Dear colleague,

An electron in a silicon inversion layer can scatter from the polar vibrations of a gate oxide that it never enters. The electric field of these vibrations crosses the interface and decays into the silicon. Below I derive the frequency $\omega_{SO}$ of the surface-optical (SO) mode and the squared matrix element $|M_q|^2$ of its coupling to the electron. With the carrier mass, I turn them into a scattering rate, and I evaluate that rate for a weakly polar oxide on silicon, the reference against which you can set a high-k film.

## Premises and conventions

I use SI units, $e>0$, and relative permittivities with $\varepsilon_0$ written separately. The oxide fills $z<0$ and the silicon fills $z>0$. The interface has area $A$ with periodic boundary conditions, $\mathbf r$ is the position in its plane, and $q=|\mathbf q|>0$ is the in-plane wave number.

1. Fields are quasistatic: $\mathbf E=-\nabla\varphi$.
2. Silicon has a real, frequency-independent permittivity $\epsilon_s>0$. The inversion electrons are not part of it, so their screening is left out.
3. The electrons bound in the oxide respond instantaneously, with permittivity $\epsilon_\infty>0$.
4. The ions of the oxide carry an additional polarisation $\mathbf P$ with one transverse frequency $\omega_{TO}$, without spatial dispersion or damping. With $\epsilon_{0x}$ the static permittivity of the oxide and $\chi=\epsilon_{0x}-\epsilon_\infty>0$, the equation of motion is

$$\ddot{\mathbf P}+\omega_{TO}^2\mathbf P=\varepsilon_0\chi\,\omega_{TO}^2\,\mathbf E. \tag{1}$$

This equation follows from the kinetic and potential energies

$$T=\int_{z<0}\frac{\dot{\mathbf P}^2}{2\varepsilon_0\chi\omega_{TO}^2}\,d^3r,\qquad U=\int_{z<0}\frac{\mathbf P^2}{2\varepsilon_0\chi}\,d^3r+\frac12\int\rho_P\,\varphi\,d^3r. \tag{2}$$

Here $\rho_P=-\nabla\cdot\mathbf P$, including the surface charge, and $\varphi$ is the potential that this charge produces in the background of $\epsilon_\infty$ and $\epsilon_s$. Varying the last term gives $\int\delta\rho_P\,\varphi\,d^3r=-\int\delta\mathbf P\cdot\mathbf E\,d^3r$, which is the driving force in (1).

## The frequency

For a time dependence $e^{-i\omega t}$ with $\omega\neq\omega_{TO}$, equation (1) gives $\mathbf P$ proportional to $\mathbf E$. Adding the electronic response yields

$$\epsilon_{ox}(\omega)=\epsilon_\infty+\frac{\chi\,\omega_{TO}^2}{\omega_{TO}^2-\omega^2}. \tag{3}$$

Let the potential vary as $e^{i\mathbf q\cdot\mathbf r}$ in the plane. There are three cases, and you need the first two to see which vibrations reach the electron.

- **$\omega=\omega_{TO}$.** Equation (1) forces $\mathbf E=0$ in the oxide. Since the in-plane field is $-i\mathbf q\varphi$, the potential vanishes there and, by continuity, at the interface. The decaying solution in silicon is then zero.
- **$\epsilon_{ox}(\omega)=0$.** The displacement $\mathbf D$ vanishes in the oxide. Continuity of $D_z$ makes it vanish at the silicon side of the interface. A potential $\Phi e^{-qz}$ has $D_z=\varepsilon_0\epsilon_s q\Phi$ there, so $\Phi=0$.
- **All other frequencies.** From $\nabla\cdot\mathbf D=0$, the potential obeys Laplace's equation on both sides. The continuous solution that decays away from the interface is $\varphi=\Phi\,e^{i\mathbf q\cdot\mathbf r}e^{-q|z|}$.

In the third case, $D_z$ at the interface is $-\varepsilon_0\epsilon_{ox}q\Phi$ on the oxide side and $+\varepsilon_0\epsilon_sq\Phi$ on the silicon side. Equating them with $\Phi\neq0$ gives

$$\epsilon_{ox}(\omega)+\epsilon_s=0. \tag{4}$$

Insert (3) and multiply by $\omega_{TO}^2-\omega^2$:

$$(\epsilon_\infty+\epsilon_s)(\omega_{TO}^2-\omega^2)+\chi\,\omega_{TO}^2=0.$$

Solving for $\omega^2$ and using $\epsilon_\infty+\chi=\epsilon_{0x}$, we obtain

$$\boxed{\;\omega_{SO}=\omega_{TO}\sqrt{\frac{\epsilon_{0x}+\epsilon_s}{\epsilon_\infty+\epsilon_s}}\;} \tag{5}$$

The frequency does not depend on $q$. The ratio under the root equals $1+\chi/(\epsilon_\infty+\epsilon_s)$, so the mode lies above $\omega_{TO}$ and moves towards it as $\epsilon_s$ grows.

## The energy stored in one mode

The frequency leaves the amplitude open. To fix it, we need the energy of the mode. In the oxide, $\mathbf P$ is parallel to the gradient of $e^{i\mathbf q\cdot\mathbf r+qz}$, so write

$$\mathbf P(\mathbf r,z)=\frac1{\sqrt A}\sum_{\mathbf q}p_{\mathbf q}\,(i\hat{\mathbf q}+\hat{\mathbf z})\,e^{i\mathbf q\cdot\mathbf r+qz},\qquad p_{-\mathbf q}=p_{\mathbf q}^*. \tag{6}$$

The second relation makes $\mathbf P$ real. The divergence of each term is proportional to $-q+q=0$, so the ionic charge sits at the interface alone. Its surface density is $P_z(z=0^-)$, with Fourier amplitude $p_{\mathbf q}$.

This charge produces a potential with amplitude $\Phi_{\mathbf q}$ at the interface. Gauss's law in the background gives $\varepsilon_0(\epsilon_\infty+\epsilon_s)q\Phi_{\mathbf q}=p_{\mathbf q}$, hence

$$\varphi(\mathbf r,z)=\frac1{\sqrt A}\sum_{\mathbf q}\frac{p_{\mathbf q}}{\varepsilon_0q(\epsilon_\infty+\epsilon_s)}\,e^{i\mathbf q\cdot\mathbf r-q|z|}. \tag{7}$$

The vector $i\hat{\mathbf q}+\hat{\mathbf z}$ has squared modulus 2, so

$$\int_{z<0}\mathbf P^2\,d^3r=\sum_{\mathbf q}|p_{\mathbf q}|^2\,2\int_{-\infty}^0e^{2qz}dz=\sum_{\mathbf q}\frac{|p_{\mathbf q}|^2}{q}. \tag{8}$$

The kinetic energy in (2) becomes

$$T=\frac12\sum_{\mathbf q}\mu_q|\dot p_{\mathbf q}|^2,\qquad \mu_q=\frac1{\varepsilon_0\chi\,\omega_{TO}^2\,q}. \tag{9}$$

The potential energy combines the local term with half the surface charge times its potential:

$$U=\sum_{\mathbf q}\frac{|p_{\mathbf q}|^2}{2\varepsilon_0q}\left[\frac1\chi+\frac1{\epsilon_\infty+\epsilon_s}\right]
=\sum_{\mathbf q}\frac{|p_{\mathbf q}|^2}{2\varepsilon_0\chi q}\,\frac{\epsilon_{0x}+\epsilon_s}{\epsilon_\infty+\epsilon_s}
=\frac12\sum_{\mathbf q}\mu_q\omega_{SO}^2|p_{\mathbf q}|^2. \tag{10}$$

The last step uses (5) and (9). The energy method thus returns the frequency found from the boundary condition. Cross terms with the modes of the first two cases vanish, because normal modes of different frequency are orthogonal in both quadratic forms of (2).

## Quantisation

Take the pair $\mathbf q,-\mathbf q$ and set $p_{\mathbf q}=(x+iy)/\sqrt2$ with real $x,y$. The two terms of the pair add up to two independent oscillators of mass parameter $\mu_q$ and frequency $\omega_{SO}$. Each has $x=\ell_q(a_x+a_x^\dagger)$, and likewise for $y$, with $\ell_q=\sqrt{\hbar/(2\mu_q\omega_{SO})}$. Define $a_{\pm\mathbf q}=(a_x\pm ia_y)/\sqrt2$. These operators obey the boson commutation rules, and

$$p_{\mathbf q}=\sqrt{\frac{\hbar}{2\mu_q\omega_{SO}}}\,\bigl(a_{\mathbf q}+a_{-\mathbf q}^\dagger\bigr). \tag{11}$$

## The coupling

An electron at distance $z>0$ from the interface has the interaction energy $-e\varphi(\mathbf r,z)$. Take in-plane states $e^{i\mathbf k\cdot\mathbf r}/\sqrt A$. The factor $e^{i\mathbf q\cdot\mathbf r}$ connects $\mathbf k$ to $\mathbf k+\mathbf q$ with matrix element 1. Absorption of a phonon $\mathbf q$ contributes $\sqrt N$ from $a_{\mathbf q}$. Emission of a phonon $\mathbf q$, which takes $\mathbf k$ to $\mathbf k-\mathbf q$, contributes $\sqrt{N+1}$. Here $N$ is the occupation number. For absorption, (7) and (11) give

$$|M_q|^2=\frac{e^2}{A}\,\frac{1}{\varepsilon_0^2q^2(\epsilon_\infty+\epsilon_s)^2}\,\frac{\hbar}{2\mu_q\omega_{SO}}\,e^{-2qz}N.$$

Insert $\mu_q$ from (9):

$$|M_q|^2=\frac{e^2\hbar\,\omega_{SO}}{2\varepsilon_0Aq}\,\frac{\chi}{(\epsilon_\infty+\epsilon_s)^2}\,\frac{\omega_{TO}^2}{\omega_{SO}^2}\,e^{-2qz}N.$$

By (5), $\omega_{TO}^2/\omega_{SO}^2=(\epsilon_\infty+\epsilon_s)/(\epsilon_{0x}+\epsilon_s)$. The permittivities then combine to

$$\frac{\chi}{(\epsilon_\infty+\epsilon_s)(\epsilon_{0x}+\epsilon_s)}=\frac1{\epsilon_\infty+\epsilon_s}-\frac1{\epsilon_{0x}+\epsilon_s}\equiv B,$$

because $\chi$ is the difference of the two denominators. The result is

$$\boxed{\;|M_q|^2=\frac{e^2\hbar\,\omega_{SO}}{2\varepsilon_0Aq}\left[\frac1{\epsilon_\infty+\epsilon_s}-\frac1{\epsilon_{0x}+\epsilon_s}\right]e^{-2qz}\times\begin{cases}N&\text{absorption}\\N+1&\text{emission}\end{cases}\;} \tag{12}$$

In thermal equilibrium, $N=1/(e^{\hbar\omega_{SO}/k_BT}-1)$. The bracket $B$ vanishes when $\epsilon_{0x}=\epsilon_\infty$, that is, when the ions do not polarise. At fixed $\epsilon_\infty$ and $\epsilon_s$ it grows with $\epsilon_{0x}$.

## A check by image charges

The prefactor can be tested against classical electrostatics. Hold a charge $-e$ fixed at distance $z$. Each mode then has the Hamiltonian $\hbar\omega_{SO}a^\dagger a+g_q(a+a^\dagger)$ apart from its zero-point energy, where $g_q^2$ is (12) without the occupation factor. Completing the square lowers its energy by $g_q^2/(\hbar\omega_{SO})$. With $\sum_{\mathbf q}\to A\int q\,dq/(2\pi)$, the total shift is

$$\Delta U=-\frac{e^2B}{4\pi\varepsilon_0}\int_0^\infty e^{-2qz}dq=-\frac{e^2B}{8\pi\varepsilon_0z}. \tag{13}$$

Electrostatics must give the same number. The image energy of the charge beside an oxide of permittivity $\epsilon$ is

$$U_{im}(\epsilon)=\frac{e^2}{16\pi\varepsilon_0\epsilon_sz}\,\frac{\epsilon_s-\epsilon}{\epsilon_s+\epsilon}.$$

Relaxing the ions changes $\epsilon$ from $\epsilon_\infty$ to $\epsilon_{0x}$. Since $(\epsilon_s-\epsilon)/(\epsilon_s+\epsilon)=2\epsilon_s/(\epsilon_s+\epsilon)-1$, the difference $U_{im}(\epsilon_{0x})-U_{im}(\epsilon_\infty)$ equals (13). This confirms the factor 2 and the sign of the bracket in (12).

## An inversion layer of finite width

For scattering within one subband with normalised envelope $\zeta(z)$, the matrix element contains the average of $e^{-qz}$. The factor $e^{-2qz}$ in (12) is then replaced by $F(q)^2$, where

$$F(q)=\int_0^\infty|\zeta(z)|^2e^{-qz}dz.$$

The average is taken before squaring, because the amplitude is summed over $z$. For $|\zeta|^2=\tfrac12b^3z^2e^{-bz}$, with mean distance $\bar z=3/b$, the integral is

$$F(q)=\left(\frac{b}{b+q}\right)^3=\left(1+\frac{q\bar z}{3}\right)^{-3}. \tag{14}$$

The exponential is convex, so Jensen's inequality gives $F(q)\ge e^{-q\bar z}$. Placing the whole layer at its mean distance therefore gives a lower bound on the coupling at each $q$.

## From coupling to scattering rate

Take a parabolic, isotropic subband of mass $m^*$ with empty final states, and an electron at its bottom, $\mathbf k=0$. Emission would require a negative final kinetic energy, so absorption remains. Fermi's golden rule, valid to first order in the coupling probability, gives

$$\Gamma=\frac{2\pi}{\hbar}\sum_{\mathbf q}|M_q|^2\,\delta\!\left(\frac{\hbar^2q^2}{2m^*}-\hbar\omega_{SO}\right).$$

Replace the sum by $A\int q\,dq/(2\pi)$ and use $q\,dq=(m^*/\hbar^2)\,d(\hbar^2q^2/2m^*)$. The delta function selects one wave number:

$$\Gamma=\frac{m^*}{\hbar^3}\,A|M_{q_0}|^2,\qquad q_0=\sqrt{\frac{2m^*\omega_{SO}}{\hbar}}. \tag{15}$$

The area cancels against the $1/A$ in (12).

## Numerical illustration: a weak-coupling reference on silicon

For silicon I take $\epsilon_s=11.7$, the compiled static value at 300 K (Ioffe Institute), and by premise 2 use it at the phonon frequency too. The temperature is 300 K. The reference film is a weakly polar model oxide in the role of SiO2, and the second film is a strongly polar model oxide in the role of a high-k dielectric. Each has one polar mode, and its $\epsilon_{0x}$, $\epsilon_\infty$ and $\hbar\omega_{TO}$ in the table are assumed. Also assumed are a carrier mass $m^*=0.2\,m_e$ and an electron sheet at $z=1.5$ nm. Each film in turn fills the half-space $z<0$.

| Quantity | Weakly polar reference | Strongly polar film |
|---|---|---|
| $\epsilon_{0x}$ (assumed) | 3.9 | 20 |
| $\epsilon_\infty$ (assumed) | 2.5 | 5 |
| $\hbar\omega_{TO}$ (assumed), meV | 60 | 20 |
| $\hbar\omega_{SO}$ from (5), meV | 62.9 | 27.6 |
| $B$ | 0.00632 | 0.0283 |
| $N$ | 0.0963 | 0.525 |
| $q_0$, nm⁻¹ | 0.575 | 0.380 |
| $A\lvert M_{q_0}\rvert^2$ for absorption, meV² nm² | 107 | 3120 |
| $\Gamma$ from (15), s⁻¹ | 4.29 × 10¹¹ | 1.24 × 10¹³ |

The reference scatters at less than a tenth of the rate of the strongly polar film; the ratio of the two rates is 29.0. Equations (12) and (15) split this ratio into four factors, each taken as strongly polar over weakly polar:

- the occupation $N$ contributes 5.46;
- the bracket $B$ contributes 4.48;
- the decay $e^{-2q_0z}$ contributes 1.79;
- the prefactor $\hbar\omega_{SO}/q_0$, proportional to $\sqrt{\omega_{SO}}$, contributes 0.662.

For these two films at 300 K, the occupation $N$ contributes a larger factor than the bracket $B$. The rates belong to the two model oxides. The reference is weak for two main reasons: its ions add little to the permittivity, and its SO quantum is large enough to leave few phonons to absorb at 300 K.

The golden-rule step (15) turns the coupling (12) into the absorption rate $\Gamma$, plotted here against temperature for both films, with $m^*=0.2\,m_e$, $z=1.5$ nm and the permittivities and phonon energies of the table held fixed. Both rates fall on cooling, and on the logarithmic scale the gap between them widens, because the larger SO quantum of the reference makes its occupation $N$ fall faster.

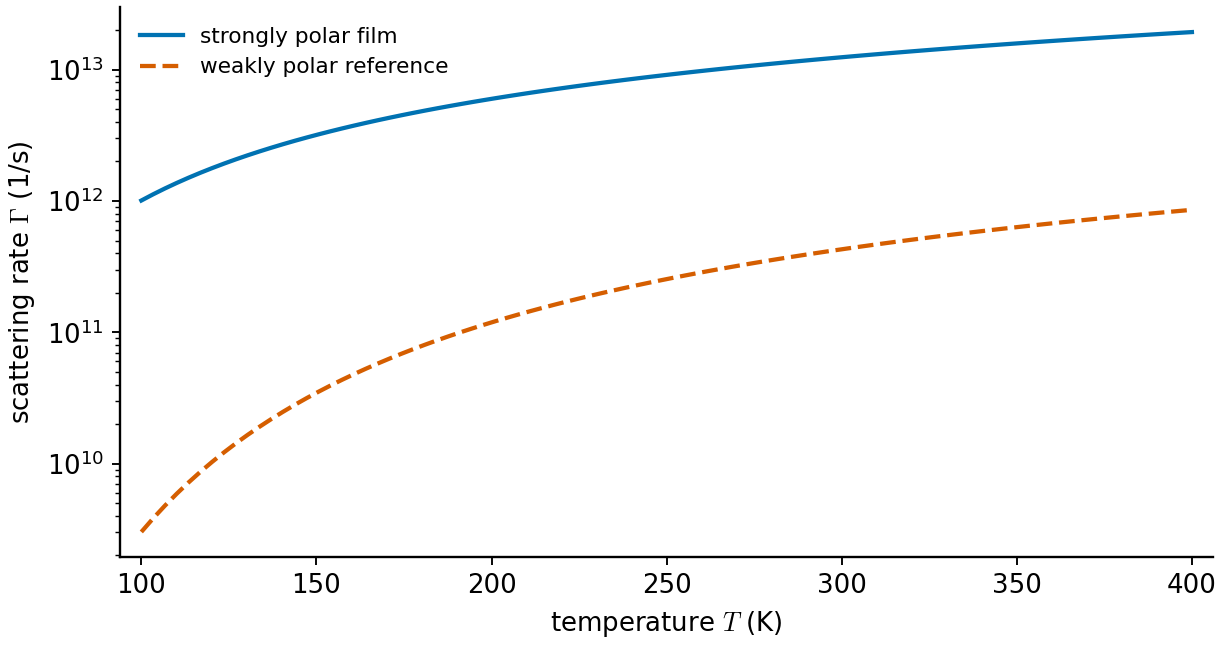

